# Surface strain of a film on a bent foil

A film of thickness $h_f$ is bonded to one face of a foil of thickness $h_s$, and the pair is bent into a circular arc. The problems below obtain the strain at the free surface of the film from geometry, Hooke's law and a force balance, and then evaluate it for a model of indium tin oxide on polyester.

## Conventions and premises

The coordinate $x$ runs along the direction that is bent, $y$ along the axis of the bend, and $z$ through the thickness of the undeformed sheet. The bare back face of the foil is at $z=0$, the interface at $z=h_s$, and the free (outer) surface of the film at $z=h$, where $h=h_s+h_f$. Subscripts $f$ and $s$ denote film and foil.

Tensile strain and stress are positive. The **neutral plane**, at height $z_n$, is the plane whose length along $x$ is unchanged by the bend. Its radius of curvature $R$ is positive when the film is on the convex side and negative when the film is on the concave side.

The results hold under five premises.

1. The bilayer is flat and free of stress before bending. Its layers stay intact and bonded, without slip.
2. Each layer is homogeneous, isotropic and linearly elastic, with Young's modulus $E$ and Poisson's ratio $\nu$.
3. Cross-sections stay plane and normal to the sheet. The thickness satisfies $h\ll|R|$, and strains are kept to first order in $h/R$.
4. The bend is cylindrical, with no strain along its axis and no stress normal to the sheet: $\varepsilon_{yy}=0$ and $\sigma_{zz}=0$.
5. The sheet is bent by moments at its ends and carries no net force along $x$.

## Problem 1. The strain profile

*Find the strain $\varepsilon(z)\equiv\varepsilon_{xx}$ in terms of $z_n$ and $R$.*

**Solution.** Put the film on the convex side and take a segment of initial length $L$. By premise 3, its two end sections lie along radii of the arc after bending. Call the angle between them $\theta$ and the radius of the back face $\rho_0$. A material line at height $z$ becomes an arc of length $(\rho_0+z)\theta$. A change of thickness alters distances along $z$ by a fraction of the order of the strain, so it enters $\varepsilon$ at second order and is dropped.

The arc length is linear in $z$ and equals $L$ at $z=z_n$. Hence $R=\rho_0+z_n$ and $\theta=L/R$, and the relative change of length is

$$\varepsilon(z)=\frac{(R+z-z_n)\theta-L}{L}=\frac{z-z_n}{R}.\tag{1}$$

With the film on the concave side, the line at height $z$ has radius $|R|-(z-z_n)$. Its strain is $-(z-z_n)/|R|$, which is Eq. (1) with negative $R$. One straight line thus describes the strain in both layers, and the remaining unknown is $z_n$.

## Problem 2. The stress in each layer

*Find the modulus that links $\sigma_{xx}$ to $\varepsilon$ in a cylindrical bend.*

**Solution.** With $\sigma_{zz}=0$, Hooke's law reads

$$\varepsilon_{xx}=\frac{\sigma_{xx}-\nu\sigma_{yy}}{E},\qquad \varepsilon_{yy}=\frac{\sigma_{yy}-\nu\sigma_{xx}}{E}.$$

The condition $\varepsilon_{yy}=0$ gives $\sigma_{yy}=\nu\sigma_{xx}$. Inserting this in the first relation gives

$$\sigma_{xx}=\bar E\,\varepsilon,\qquad \bar E=\frac{E}{1-\nu^2},\tag{2}$$

where $\bar E$ is the plane-strain modulus. We define the thickness ratio and the modulus ratio as

$$n=\frac{h_f}{h_s},\qquad m=\frac{\bar E_f}{\bar E_s}=\frac{E_f\,(1-\nu_s^2)}{E_s\,(1-\nu_f^2)}.\tag{3}$$

For equal Poisson's ratios, $m$ reduces to $E_f/E_s$. The strain is continuous across the interface, so the stress $\sigma_{xx}$ on the film side is $m$ times that on the foil side.

## Problem 3. The neutral plane

*Use the force balance to locate $z_n$.*

**Solution.** The force along $x$ per unit width is the integral of the stress over the thickness. Equations (1) and (2) give

$$N=\frac{\bar E_s}{R}\int_0^{h_s}(z-z_n)\,dz+\frac{\bar E_f}{R}\int_{h_s}^{h}(z-z_n)\,dz.$$

Each integrand is linear, so each integral is the layer thickness times the value at the middle of the layer:

$$N=\frac{1}{R}\left[\bar E_sh_s\left(\frac{h_s}{2}-z_n\right)+\bar E_fh_f\left(h_s+\frac{h_f}{2}-z_n\right)\right].$$

Premise 5 sets $N=0$. Dividing the bracket by $\bar E_sh_s$ leaves

$$(1+mn)\,z_n=\frac{h_s}{2}+mn\,h_s\left(1+\frac n2\right),$$

and therefore

$$z_n=\frac{h_s}{2}\,\frac{1+2mn+mn^2}{1+mn}=\frac{h_s}{2}+\frac{mn}{1+mn}\,\frac h2.\tag{4}$$

The product $mn=\bar E_fh_f/(\bar E_sh_s)$ is the ratio of the stretching stiffnesses of the two layers. Their mid-planes are a distance $h/2$ apart, and the neutral plane lies the fraction $mn/(1+mn)$ of the way from the mid-plane of the foil to that of the film. Its position is independent of $R$.

## Problem 4. The strain at the outer surface

*Find $\varepsilon_{\rm top}=\varepsilon(h)$ in terms of $h_f+h_s$, $R$, $n$ and $m$.*

**Solution.** Let $d=h-z_n$ be the distance from the neutral plane to the free surface of the film. With $h=h_s(1+n)$ and Eq. (4),

$$d=\frac{h_s}{2}\,\frac{2(1+n)(1+mn)-(1+2mn+mn^2)}{1+mn}.$$

The first product in the numerator expands to $2+2n+2mn+2mn^2$. The terms $2mn$ cancel, which leaves

$$d=\frac{h_s}{2}\,\frac{1+2n+mn^2}{1+mn}.\tag{5}$$

By Eq. (1), $\varepsilon_{\rm top}=d/R$. Replacing $h_s$ by $(h_f+h_s)/(1+n)$ gives the result:

$$\boxed{\;\varepsilon_{\rm top}=\frac{h_f+h_s}{2R}\,\frac{1+2n+mn^2}{(1+n)(1+mn)}\;}\tag{6}$$

Since $d>0$, the surface strain has the sign of $R$. It is tensile with the film on the convex side and compressive with the film on the concave side. The elastic constants enter through $m$, so multiplying both moduli by the same factor leaves the strain at a given $R$ unchanged.

## Problem 5. The strain across the film

*Find the strain at the interface and the mean strain of the film. Show that the strain in the film has its largest magnitude at the free surface.*

**Solution.** Setting $z=h_s$ in Eq. (1) and using Eq. (4) gives

$$\varepsilon_{\rm int}=\frac{h_s}{2R}\,\frac{1-mn^2}{1+mn}.\tag{7}$$

The profile is linear, so the mean over the film is the average of the two end values:

$$\langle\varepsilon\rangle_f=\frac{\varepsilon_{\rm top}+\varepsilon_{\rm int}}{2}=\frac{h}{2R\,(1+mn)}.\tag{8}$$

Take $R>0$. The sum $\varepsilon_{\rm top}+\varepsilon_{\rm int}$ is positive by Eq. (8), and the difference $\varepsilon_{\rm top}-\varepsilon_{\rm int}=h_f/R$ is positive too. Together they give $\varepsilon_{\rm top}>|\varepsilon_{\rm int}|$. Reversing $R$ reverses every strain and keeps the magnitudes. A limit on the magnitude of the film strain is therefore met throughout the film if it is met at the free surface.

Equation (7) also shows that the whole film is strained with one sign when $mn^2<1$. At $mn^2=1$ the neutral plane coincides with the interface, and for $mn^2>1$ it lies inside the film.

## Problem 6. Comparison with a homogeneous sheet

*Write Eq. (6) as $\varepsilon_{\rm top}=F\,h/(2R)$. Determine how $F$ depends on $m$, and find its minimum over $n$ for $m>1$.*

**Solution.** The factor $F=2d/h$ is the second fraction in Eq. (6). Subtracting one and differentiating give

$$F-1=\frac{n(1-m)}{(1+n)(1+mn)},\qquad \frac{\partial F}{\partial m}=-\frac{n}{(1+mn)^2}.\tag{9}$$

For $m=1$ we have $F=1$, the value for a homogeneous sheet with its neutral plane at mid-thickness. The derivative is negative, so a stiffer film has a smaller surface strain at the same thicknesses and radius. In particular, $F<1$ for $m>1$.

As $m\to0$, $F$ tends to $(1+2n)/(1+n)$ and $d$ to $h_f+h_s/2$: the foil bends about its own mid-plane. As $m\to\infty$, $F$ tends to $n/(1+n)$ and $d$ to $h_f/2$: the film bends about its own mid-plane.

To find the minimum, rearrange the first of Eqs. (9) as

$$1-F=\frac{m-1}{1+m+mn+1/n}.$$

The identity $mn+1/n=2\sqrt m+(\sqrt{mn}-1/\sqrt n)^2$ shows that the denominator is smallest at $n=1/\sqrt m$, where it equals $(1+\sqrt m)^2$. For $m>1$, therefore,

$$F_{\min}=\frac{2}{1+\sqrt m}\qquad\text{at}\qquad n=\frac{1}{\sqrt m}.\tag{10}$$

At fixed total thickness and fixed $R$, the surface strain is least for the division of the thickness that puts the neutral plane at the interface.

## Problem 7. A thin film

*A bare foil has the surface strain $\varepsilon_0=h_s/(2R)$. Is $n\ll1$ sufficient for $\varepsilon_{\rm top}$ to be close to $\varepsilon_0$?*

**Solution.** Equation (5) can be written as

$$\varepsilon_{\rm top}=\frac{\varepsilon_0}{1+mn}\,\bigl[1+n(2+mn)\bigr].\tag{11}$$

As $n\to0$ at fixed $mn$, the square bracket tends to one and the strain tends to

$$\varepsilon_{\rm thin}=\frac{h_s}{2R\,(1+mn)}.\tag{12}$$

The full result exceeds this form in magnitude by the fraction $n(2+mn)$. The factor $1/(1+mn)$ survives the limit: with $mn=1$, a film of vanishing relative thickness halves the surface strain. The condition $n\ll1$ is thus insufficient, while $n\ll1$ together with $mn\ll1$ gives $\varepsilon_{\rm top}\approx\varepsilon_0$.

## Problem 8. Bending round a mandrel

*The sheet is bent, without being pulled, until one face lies on a cylinder of radius $r$. Find the surface strain of the film for both orientations, and the smallest $r$ that keeps its magnitude within an allowed value $\varepsilon_a\ll1$.*

**Solution.** The mandrel fixes the radius of the face that touches it. With the film facing outward, that face is the back of the foil, so $R=r+z_n$. With the film facing inward, it is the free surface of the film, so $R=-(r+d)$. The two strains are

$$\varepsilon_{\rm top}^{\rm out}=\frac{d}{r+z_n},\qquad \varepsilon_{\rm top}^{\rm in}=-\frac{d}{r+d}.\tag{13}$$

Both magnitudes fall as $r$ grows. Setting each equal to $\varepsilon_a$ gives the smallest radii,

$$r_{\rm out}=\frac{d}{\varepsilon_a}-z_n,\qquad r_{\rm in}=\frac{d}{\varepsilon_a}-d.\tag{14}$$

For a bare foil $d=z_n=h_s/2$, and both expressions reduce to $r_0=h_s(1-\varepsilon_a)/(2\varepsilon_a)$.

## Problem 9. Indium tin oxide on polyester

*An indium tin oxide film 200 nm thick lies on a polyester foil 100 µm thick. Represent the pair by a model bilayer that obeys premises 1 to 5, with these assumed parameters: Young's modulus 120 GPa and Poisson's ratio 0.25 for the film, and 4 GPa and 0.4 for the foil. The results below belong to this model. Find the strains and stresses on a mandrel of radius 10 mm.*

**Solution.** Equation (2) gives plane-strain moduli of 128 GPa for the film and 4.76 GPa for the foil. The ratios are $m$ = 26.9 and $n$ = 0.00200, so $mn$ = 0.0538.

By Eq. (4), the neutral plane lies 52.56 µm above the back face. The film has moved it 2.56 µm from the mid-plane of the foil. Equation (5) gives $d$ = 47.64 µm, and $F$ = 0.951.

With the film outward, $R$ = 10.05 mm and $h/R$ = 0.00997, which meets the thinness condition of premise 3. Equation (6) gives

$\varepsilon_{\rm top}$ = 0.4739 %.

Here $mn^2<1$, so the whole film is in tension, with $\varepsilon_{\rm int}$ = 0.4720 %. The stress $\sigma_{xx}$ is 607 MPa at the free surface of the film and 22.5 MPa on the foil side of the interface.

The film carries a force per unit width $\bar E_fh_f\langle\varepsilon\rangle_f$ = 121 N/m. The foil carries $\bar E_sh_s(h_s/2-z_n)/R$ = −121 N/m, and the two cancel as premise 5 requires.

At the same $R$, the bare-foil value $\varepsilon_0$ is 0.4974 %, which overestimates the surface strain by the fraction 0.049. Equation (12) gives 0.4720 %, which is closer.

The factor $F$, the surface strain in units of $h/(2R)$, is plotted against $n$ at fixed $m$ = 26.9, together with $\varepsilon_0$ and $\varepsilon_{\rm thin}$ in the same units. The bare-foil value holds only while $mn\ll1$, whereas Eq. (12) follows the fall of $F$ well beyond the present $n$ = 0.00200. Both approximations miss the minimum $F_{\min}$ = 0.323 at $n$ = 0.193, past which the neutral plane lies inside the film and $F$ climbs back toward one.

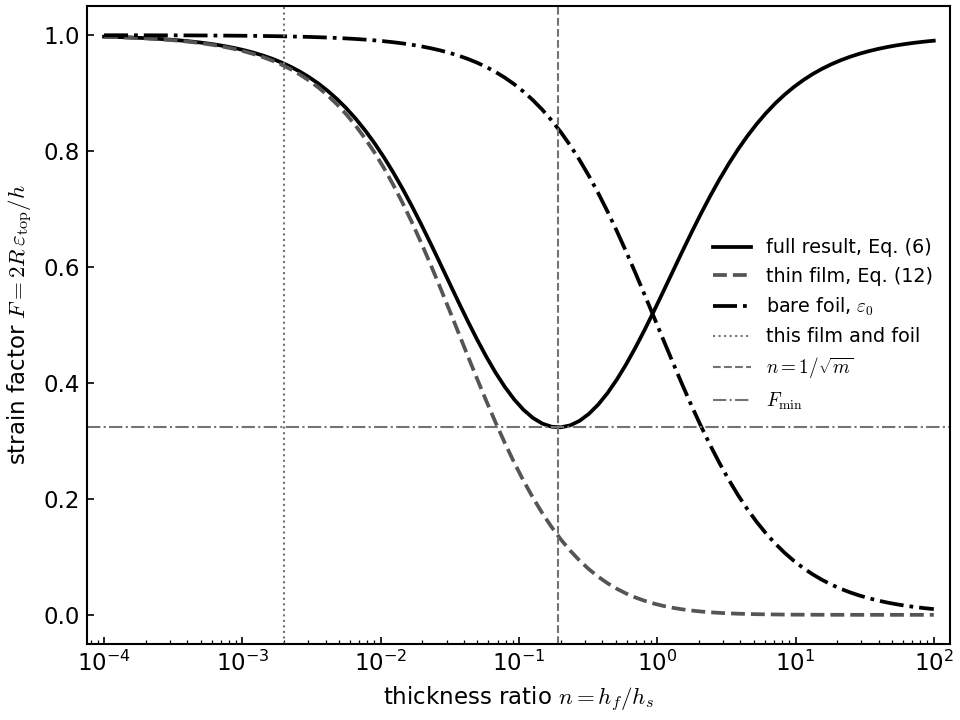

With the film inward, Eq. (13) gives a surface strain of −0.4742 %. The free surface is then in compression, with $\sigma_{xx}$ = −607 MPa.

## Problem 10. Choosing the polyester thickness

*Keep the film and the elastic constants of Problem 9, with the film outward, and take an assumed allowed film strain of 1 %. (a) Find the smallest mandrel radius for foils of 100, 50, 25 and 10 µm. (b) Find the thickest foil that can be bent round a mandrel of radius 2 mm.*

**Solution.** (a) Equations (4), (5) and (14) give the table. Its last column is the strain of the back face at the smallest radius, $\varepsilon(0)=-\varepsilon_az_n/d$.

| $h_s$ (µm) | $mn$ | $F$ | $r_{\rm out}$ (mm) | $r_0$ (mm) | $\varepsilon(0)$ (%) |
|---|---|---|---|---|---|
| 100 | 0.0538 | 0.951 | 4.71 | 4.95 | −1.10 |
| 50 | 0.108 | 0.907 | 2.25 | 2.48 | −1.21 |
| 25 | 0.215 | 0.831 | 1.03 | 1.24 | −1.41 |
| 10 | 0.538 | 0.670 | 0.335 | 0.495 | −1.99 |

The bare-foil radius $r_0$ is proportional to $h_s$. The radius $r_{\rm out}$ falls faster, because a thinner foil has a larger $mn$ and the neutral plane moves a larger fraction of the way toward the film. The ratio $r_{\rm out}/r_0$ goes from 0.952 in the first row to 0.677 in the last.

Since $m>1$, Problem 6 gives $d<h/2<z_n$, so the back face is strained more in magnitude than the film. Premise 2 requires the foil to stay linearly elastic up to the strain in the last column.

(b) By Eq. (13), the requirement is $d-\varepsilon_a(r+z_n)\le0$. Substituting $n=h_f/h_s$ in Eqs. (4) and (5) gives

$$z_n=\frac{h_s^2+2mh_fh_s+mh_f^2}{2(h_s+mh_f)},\qquad d=\frac{h_s^2+2h_fh_s+mh_f^2}{2(h_s+mh_f)}.$$

Multiplying the requirement by $2(h_s+mh_f)$ turns it into $Ah_s^2-2Bh_s-C\le0$, where

$$A=1-\varepsilon_a,\qquad B=\varepsilon_ar-(1-m\varepsilon_a)h_f,\qquad C=mh_f\,\bigl[2\varepsilon_ar-(1-\varepsilon_a)h_f\bigr].$$

For the present values $A$ and $C$ are positive, so the quadratic has one positive and one negative root. The requirement is met for thicknesses up to the positive root,

$$h_s^{\max}=\frac{B+\sqrt{B^2+AC}}{A}.\tag{15}$$

Setting $h_f=0$ gives the bare-foil estimate $2\varepsilon_ar/(1-\varepsilon_a)$, which is 40.4 µm. With the film included, Eq. (15) allows a thicker foil: in the model, the indium tin oxide stays within 1 % strain on the 2 mm mandrel for polyester up to 44.9 µm thick.